# Kirchhoff closed form for a power-law conductivity

**Student:** My die conducts worse where it is hotter. The heat equation is then nonlinear, so why should a constant-conductivity calculation tell me the true temperature?

**Lecturer:** Because a change of variable moves the whole nonlinearity out of the equation. Here are the premises.

1. The die is one connected, homogeneous, isotropic solid in steady state. Temperatures are absolute, and
$$k(T)=k_0\left(\frac{T}{T_0}\right)^{-n},\qquad n>1,$$
so $k_0$ is the conductivity at the temperature $T_0$.
2. Heat is generated at a rate $q(\mathbf r)$ per volume, prescribed independently of $T$.
3. A part of the surface with nonzero area, the sink, is held at $T_0$.
4. On the rest of the surface the heat flux $g(\mathbf r)$ into the die is prescribed. An insulated face has $g=0$.
5. The data are regular enough for the constant-$k_0$ problem to have a solution continuous up to the surface, and for the divergence theorem to apply. Solutions $T$ are sought with the same regularity, positive and finite everywhere.

With $\nu$ the coordinate along the outward normal, the problem is
$$\nabla\cdot\big(k(T)\nabla T\big)+q=0,\qquad T=T_0\ \text{on the sink},\qquad k(T)\frac{\partial T}{\partial\nu}=g\ \text{elsewhere}.$$

**Student:** And the change of variable?

**Lecturer:** Define
$$D(T)=\frac{1}{k_0}\int_{T_0}^{T}k(s)\,ds=\int_{T_0}^{T}\left(\frac{s}{T_0}\right)^{-n}ds.$$
The chain rule gives
$$\nabla D=\frac{dD}{dT}\nabla T=\frac{k(T)}{k_0}\nabla T,\qquad\text{so}\qquad k_0\nabla D=k(T)\nabla T.$$
Put this into the three conditions:
$$k_0\nabla^2D+q=0,\qquad D=0\ \text{on the sink},\qquad k_0\frac{\partial D}{\partial\nu}=g\ \text{elsewhere}.$$
This is the problem for the temperature rise in the same die with constant conductivity $k_0$.

**Student:** You have shown that $D$ satisfies the same equations as the constant-$k_0$ rise. That doesn't yet make them the same function.

**Lecturer:** It does once the linear problem has a single solution. Let $w$ be the difference of two solutions. Then $\nabla^2w=0$ in the die, $w=0$ on the sink and $\partial w/\partial\nu=0$ elsewhere. The divergence theorem applied to $w\nabla w$ gives
$$\int|\nabla w|^2\,dV=\oint w\frac{\partial w}{\partial\nu}\,dA-\int w\nabla^2w\,dV=0.$$
In the surface integral, the first factor vanishes on the sink and the second vanishes elsewhere. So $w$ is constant, and its value on the sink makes it zero.

**Student:** But a hot spot conducts poorly. Shouldn't heat flow around it, in a pattern that the constant-$k_0$ calculation misses?

**Lecturer:** The heat-flux vector is $-k(T)\nabla T=-k_0\nabla D$. Under these premises it equals the constant-$k_0$ flux at every point. The temperature gradient changes to carry that flux through the altered conductivity.

**Student:** Fine. How do I get $T$ back from $D$?

**Lecturer:** Do the integral. Since $n\neq1$,
$$D=T_0^{\,n}\left[\frac{s^{1-n}}{1-n}\right]_{T_0}^{T}=\frac{T_0}{n-1}\left[1-\left(\frac{T}{T_0}\right)^{-(n-1)}\right].$$
Rearranging,
$$\left(\frac{T}{T_0}\right)^{-(n-1)}=1-\frac{(n-1)D}{T_0}.$$
For positive finite $T$ the left side is positive, so the right side must be positive too. Raising both sides to the power $-1/(n-1)$ gives
$$\boxed{T=T_0\left[1-\frac{(n-1)D}{T_0}\right]^{-1/(n-1)}}$$
at every point where $D$ is the constant-$k_0$ rise.

**Student:** What if the bracket reaches zero? Perhaps the formula breaks down there while a solution still exists.

**Lecturer:** Suppose a solution $T$ exists. Its transform is the constant-$k_0$ rise, by the uniqueness argument. The integrated form shows that a positive finite $T$ gives
$$D<\frac{T_0}{n-1}.$$
So if the constant-$k_0$ rise equals or exceeds $T_0/(n-1)$ at any point of the die, including its surface, no steady solution exists.

**Student:** And if $D$ stays below that value everywhere?

**Lecturer:** Then the bracket is positive throughout the die, and the boxed formula defines a positive finite $T$. Differentiating it gives
$$\frac{dT}{dD}=\left[1-\frac{(n-1)D}{T_0}\right]^{-n/(n-1)}=\left(\frac{T}{T_0}\right)^n=\frac{k_0}{k(T)}.$$
Hence $k(T)\nabla T=k_0\nabla D$, and the equations for $D$ turn back into those for $T$. The condition $D<T_0/(n-1)$ everywhere is therefore both necessary and sufficient.

**Student:** I still find it odd that a finite power can leave no steady state. Couldn't the hot side just get hotter until the heat gets out?

**Lecturer:** Test that on a slab of thickness $L$, with its bottom at $T_0$, insulated sides and a uniform flux $g$ entering at the top. Let $z$ be the height above the sink. With no volume heating, $k\,dT/dz=g$ at every height. Integrating from the sink to the top temperature $T_{\rm top}$,
$$gL=\int_{T_0}^{T_{\rm top}}k(T)\,dT<\int_{T_0}^{\infty}k(T)\,dT=\frac{k_0T_0}{n-1}.$$
The last integral converges because $n>1$. However hot the top becomes, the flux stays below
$$g_{\max}=\frac{k_0T_0}{(n-1)L}.$$

**Student:** That uses the power law up to infinite temperature. Suppose I trust it over a limited range?

**Lecturer:** If every temperature given by the formula lies inside that range, the formula still solves the problem, since the equations use $k$ at those temperatures. The ceiling, by contrast, rests on the power law at all temperatures above $T_0$.

**Student:** For modest heating, can't I use $D$ itself as the temperature rise?

**Lecturer:** That is the first-order result. From $dT/dD=(T/T_0)^n$,
$$\frac{d^2T}{dD^2}=\frac{n}{T_0}\left(\frac{T}{T_0}\right)^{2n-1}.$$
At $D=0$ the two derivatives are $1$ and $n/T_0$, so
$$T-T_0=D+\frac{nD^2}{2T_0}+O(D^3).$$
The second derivative is positive, so $T-T_0$ is a strictly convex function of $D$ that vanishes at $D=0$. Doubling $q$ and $g$ doubles $D$. Where $D>0$, it therefore more than doubles the true rise, provided that the doubled problem has a steady solution.

**Student:** My package has a thermal interface below the die. May I include it as a film coefficient $h$?

**Lecturer:** Not within premise 3. A film condition $-k\,\partial T/\partial\nu=h(T-T_0)$ transforms into
$$-k_0\frac{\partial D}{\partial\nu}=h\,[T(D)-T_0],$$
which is nonlinear in $D$ for constant $h>0$. The derivation needs the die's own sink face at $T_0$.

**Student:** One last objection. My conductivity is quoted at a reference temperature $T_r$, and my sink is warmer than that.

**Lecturer:** Then convert it first. If $k(T)=k_r(T/T_r)^{-n}$, setting $T=T_0$ gives
$$k_0=k_r\left(\frac{T_0}{T_r}\right)^{-n},$$
and the law takes the form in premise 1 with the same $n$. Use this $k_0$ to compute $D$.

**Student:** Let's put in numbers for a GaAs amplifier die.

**Lecturer:** We'll use a model of such a die, with an assumed exponent $n=$ 1.25 and an assumed conductivity $k_r=$ 45 W/(m K) at $T_r=$ 300 K. The results belong to this model. The die is the slab we just used, with thickness $L=$ 0.1 mm, a sink at $T_0=$ 350 K and a flux $g=$ 50 W/mm² entering uniformly at the top.

First convert the conductivity to the sink temperature: $k_0=$ 37.1 W/(m K).

Next solve the linear problem. From $d^2D/dz^2=0$, $D(0)=0$ and $k_0\,dD/dz=g$ at $z=L$, we get $D=gz/k_0$. The largest value is at the top:
$$D_{\rm top}=\frac{gL}{k_0},$$
which is 135 K. The ceiling $T_0/(n-1)$ is 1400 K, so a steady solution exists.

**Student:** So the bracket is $1-(n-1)D_{\rm top}/T_0=$ 0.904, and the exponent is $-1/(n-1)=$ −4.0.

**Lecturer:** Yes. The top temperature is $T_{\rm top}=$ 525 K, a true rise of 175 K compared with the constant-$k_0$ rise of 135 K. In this model the steady state disappears when the flux reaches $g_{\max}=$ 520 W/mm².

The true rise at the top is compared with the constant-$k_0$ rise $D_{\rm top}$ and with the second-order expansion in the figure, as the flux $g$ varies at fixed $n=$ 1.25, $k_0=$ 37.1 W/(m K), $T_0=$ 350 K and $L=$ 0.1 mm. All three agree for weak heating, but the true rise bends upward away from the straight line of $D_{\rm top}$. The second-order term recovers much of the difference, yet it too falls increasingly short as the flux grows.

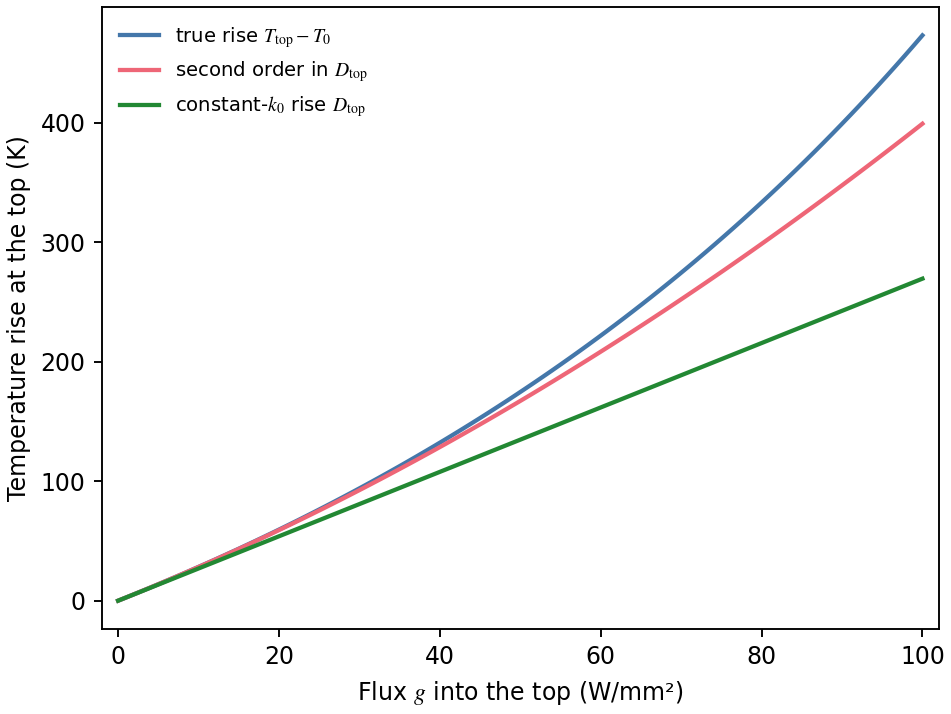

